The Fröhlich vertex from Born charges, with several polar modes

Student: An ion moves and an electron far away feels it. I want the matrix element, without a fitted coupling constant.

Lecturer: Then we fix the premises. The crystal is an insulator without free carriers, with N cells of volume Ω. Ions move harmonically, electrons follow them adiabatically, and the field is electrostatic. We use SI units, e > 0, and electron charge −e. For atom κ at τ_κ in cell R,

  u_κ(R) = Σ_qν √(ħ/(2N M_κ ω_qν)) e_κν(q) exp[iq·(R+τ_κ)] (a_qν + a†_−qν),

with Σ_κ |e_κν|² = 1. The vertex g is defined by

  H_ep = N^(−1/2) Σ g_mnν(k,q) c†_m,k+q c_nk (a_qν + a†_−qν).

Student: Where does the square root come from?

Lecturer: The ground state of an oscillator of mass M has the density exp(−Mωx²/ħ), up to normalization. Its mean square displacement is ħ/(2Mω), and the root of that is the amplitude multiplying a + a†.

Student: And the charge on each ion? An electron cloud has no obvious border.

Lecturer: No border is needed. The Born charge is a derivative of the macroscopic polarization at zero field:

  Z*_κ,ij = (Ω/e) ∂P_i/∂u_κj, at E = 0.

The first index belongs to the polarization, the second to the displacement. A pattern u_κ exp[iq·(r+τ_κ)], sampled at the lattice vectors r = R, therefore produces, in the long-wavelength limit, the macroscopic component

  P(q) = (e/Ω) Σ_κ Z*_κ·u_κ.

Student: But you defined Z* at zero field, and this wave creates a field.

Lecturer: Linear response adds the two contributions. With ε∞ the symmetric, positive definite dielectric tensor at clamped ions,

  D = ε₀ ε∞·E + P.

There is no free charge, so q·D = 0. For a potential φ exp(iq·r) the field amplitude is E = −iqφ. Inserting it gives

  −iε₀ (q·ε∞·q) φ + q·P = 0,
  φ = −i q·P / (ε₀ q·ε∞·q).

Student: Why not the static tensor εs? The ions screen too.

Lecturer: Their displacement is the source u. Using εs would count the ionic response once in P and again in the screening.

Student: Then finish the matrix element.

Lecturer: The electron's potential energy is −eφ exp(iq·r). Write ψ_nk = N^(−1/2) exp(ik·r) u_nk, with u_nk normalized over one cell. The plane wave cancels the Bloch phases and leaves the overlap of the periodic parts. Removing the factor N^(−1/2) of the displacement, which stands in H_ep, gives

  g^L_mnν(k,q) = i (e²/(ε₀Ω)) Σ_κ √(ħ/(2M_κ ω_qν)) [q·Z*_κ·e_κν(q)]/(q·ε∞·q) ⟨u_m,k+q|u_nk⟩.   (1)

This is the part of the vertex generated by the macroscopic dipole field.

Student: The i looks suspicious in a Hermitian Hamiltonian.

Lecturer: Reversing q changes the sign of q·Z*·e and conjugates e, since e(−q) = e(q)*. Complex conjugation changes the sign of i. The two operations agree on the factor before the overlap, and this is what Hermiticity demands.

Student: Formula (1) still needs every eigenvector. Can dielectric data replace them?

Lecturer: Partly. Take q → 0 along a unit vector n, and write

  Λ = e²/(ε₀Ω), ε∞(n) = n·ε∞·n, εs(n) = n·εs·n.

First set E = 0. The dynamical matrix then has real orthonormal eigenvectors η_κj and frequencies ω_j. With u_κ = Σ_j η_κj Q_j/√M_κ, each coordinate Q_j carries the vector

  p_j = Σ_κ Z*_κ·η_κj/√M_κ.

A rigid translation of the neutral crystal leaves P unchanged, so Σ_κ Z*_κ = 0. Acoustic coordinates have η_κ proportional to √M_κ, hence p = 0. We keep the optical coordinates and assume ω_j > 0.

Student: What force does the field exert on Q_j? You defined Z* through polarization, not force.

Lecturer: Both follow from one energy function per cell:

  U = ½ Σ_j ω_j² Q_j² − e Σ_j E·p_j Q_j − ½ ε₀Ω E·ε∞·E.

Its derivative −(1/Ω)∂U/∂E gives the D we used. Its derivative −∂U/∂Q_j gives the equation of motion

  d²Q_j/dt² = −ω_j² Q_j + e E·p_j.

In the phonon wave, the solution for φ gives

  E = −n (n·P)/(ε₀ ε∞(n)), P = (e/Ω) Σ_l p_l Q_l.

Define f_j = √Λ n·p_j. The squared phonon frequencies are the eigenvalues of

  D_jl = ω_j² δ_jl + f_j f_l/ε∞(n).   (2)

Student: So the field mixes modes that were independent before.

Lecturer: Yes, whenever more than one f_j is nonzero. Let v_jν be the normalized eigenvectors of (2), so e_κν = Σ_j η_κj v_jν. For one band, m = n, nondegenerate at k, the overlap has modulus one as q → 0. Formula (1) becomes

  |g_ν|² = Λħ (f·v_ν)² / (2ω_ν q² ε∞(n)²).   (3)

Here f·v_ν means Σ_j f_j v_jν.

Student: You have traded one set of eigenvectors for another.

Lecturer: The new set can be eliminated. Drop coordinates with f_j = 0, which decouple in (2). For the others,

  (ω_j² − ω_ν²) v_jν + f_j (f·v_ν)/ε∞(n) = 0.

If ω_ν equalled some ω_j, this row would force f·v_ν = 0, and that mode would have no vertex. For a mode with a vertex we may therefore divide:

  v_jν = f_j (f·v_ν) / [ε∞(n)(ω_ν² − ω_j²)].

Multiplying by f_j and summing gives the frequency condition

  ε∞(n) = Σ_j f_j²/(ω_ν² − ω_j²).   (4)

Normalization, Σ_j v_jν² = 1, gives

  (f·v_ν)² = ε∞(n)² / Σ_j [f_j²/(ω_ν² − ω_j²)²].

Formula (3) then reads

  |g_ν|² = Λħ / {2ω_ν q² Σ_j [f_j²/(ω_ν² − ω_j²)²]}.   (5)

Student: How do the dielectric constants fix f_j?

Lecturer: They fix a weighted sum. In a static uniform field, Q_j = e E·p_j/ω_j². Putting this into D gives

  εs(n) = ε∞(n) + Σ_j f_j²/ω_j².   (6)

Each term is one coordinate's contribution to the static constant along n.

Student: Then the dielectric constants alone cannot give each |g_ν|.

Lecturer: Correct, but they give a weighted sum of squares. By completeness of the v_ν,

  Σ_ν (f·v_ν)²/ω_ν² = f·D⁻¹·f.

To evaluate the right side, solve D·x = f and call X = f·x. Each row gives

  x_j = (f_j/ω_j²)[1 − X/ε∞(n)].

Multiply by f_j, sum, and use (6):

  X = [εs(n) − ε∞(n)][1 − X/ε∞(n)],
  X = ε∞(n)[εs(n) − ε∞(n)]/εs(n).

With (3), this is the multi-mode sum rule

  Σ_ν 2|g_ν|²/(ħω_ν) = (Λ/q²)[1/ε∞(n) − 1/εs(n)].   (7)

Student: The textbook Fröhlich formula has one LO frequency. Where is it?

Lecturer: Take a cubic diatomic crystal. Neutrality makes the scalar Born charges Z and −Z. With reduced mass μ, the optical coordinate along n has |n·p| = |Z|/√μ, and the two perpendicular ones have n·p = 0. One coordinate remains, so (2) and (6) give

  ω_LO² = ω_TO² + f²/ε∞, εs = ε∞ + f²/ω_TO².

Eliminating f² yields the Lyddane-Sachs-Teller relation

  ω_LO²/ω_TO² = εs/ε∞.

Also f² = ε∞(ω_LO² − ω_TO²) = ε∞ω_LO²(1 − ε∞/εs). Insert this into (3), with (f·v)² = f²:

  |g|² = [e²ħω_LO/(2ε₀Ωq²)](1/ε∞ − 1/εs).   (8)

Student: So g diverges as 1/q. Would a single layer do the same?

Lecturer: Take a thin isotropic sheet in vacuum, with in-plane polarization, cell area A and electronic sheet polarization ε₀αE, where α is a length. Its charge density per area is

  σ = −iq·P − ε₀αq²φ, with P = (e/A) Σ_κ Z*_κ·u_κ.

The potential in the sheet follows by integrating the Coulomb kernel over the perpendicular wavevector z:

  φ = (σ/ε₀) ∫ dz/(2π) 1/(q²+z²) = σ/(2ε₀q), z from −∞ to ∞.

Solving for φ and setting r_eff = α/2 gives, with n = q/q in the plane,

  g^2D_mnν = i [e²/(2ε₀A)] Σ_κ √(ħ/(2M_κω_qν)) (n·Z*_κ·e_κν)/(1+r_eff q) ⟨u_m,k+q|u_nk⟩.

For nonzero optical frequencies this stays finite as q → 0. The integral over z has replaced 1/q² by 1/(2q), and the remaining 1/q cancels the q in q·P.

Student: Back to the bulk, then. Give me anatase TiO2, with q tilted so that the anisotropy matters.

Lecturer: The compiled lattice constants are a = 3.7845 Å and c = 9.5143 Å (Horn 1972). The tetragonal lattice is body-centred, so a²c holds two primitive cells and

  Ω = a²c/2 = 68.1 Å³.

Along c, the compiled dielectric constants are εs = 22.7 and ε∞ = 5.41 (Gonzalez et al.).

Student: That covers one axis. What about the plane?

Lecturer: There we need a model. We assume an in-plane ε∞ of 6 and two polar coordinates along x, with assumed zero-field energies ħω_j of 32 and 54 meV. Their assumed contributions to the in-plane static constant are 31 and 8. Along c we assume one polar coordinate at 45 meV, whose contribution is the difference of the two compiled constants. The resulting vertices belong to this model.

Student: And the wavevector?

Lecturer: Let q lie in the xz plane, at θ = 45° to c, with q = 0.05 Å⁻¹. Polar coordinates along y have n·p = 0 and drop out. The projected constants are

  ε∞(n) = ε∞,x sin²θ + ε∞,c cos²θ = 5.71,
  εs(n) = εs,x sin²θ + εs,c cos²θ = 33.9.

By (6), f_j is ω_j times the root of the contribution Δε_j, times sin θ for the x coordinates and cos θ for the c coordinate. Diagonalizing (2) and using (5) for the leading term at small q gives

  mode 1: ħω = 37.5 meV, |g| = 0.298 eV
  mode 2: ħω = 50.9 meV, |g| = 0.248 eV
  mode 3: ħω = 99.3 meV, |g| = 2.71 eV

Student: How do I know that no strength was lost in the mixing?

Lecturer: Use (7). The three modes add up to Σ_ν 2|g_ν|²/(ħω_ν) = 155 eV, and the dielectric side gives 155 eV. Mode 3 has the largest vertex and supplies 95.4 percent of this sum.

The two lower phonon energies draw together as q turns from the c axis into the plane. The curves are the three ħω_ν from (2) against θ, with the dielectric constants and contributions of the model held fixed. Horizontal lines mark the zero-field energies, 32 and 54 meV along x and 45 meV along c; mode 3 stays above them all.

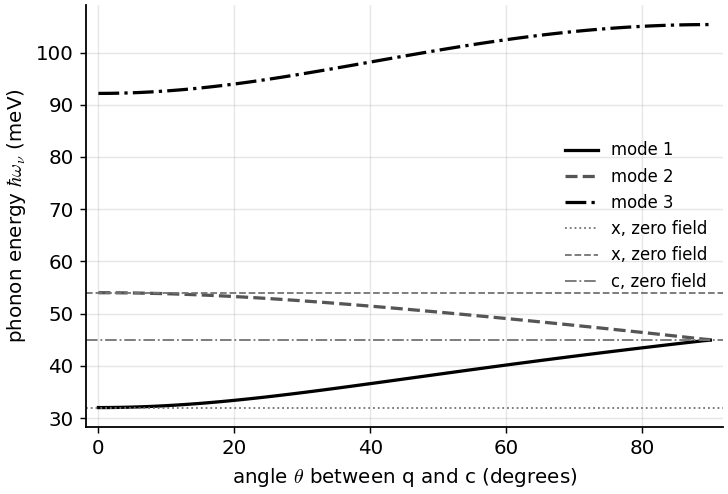

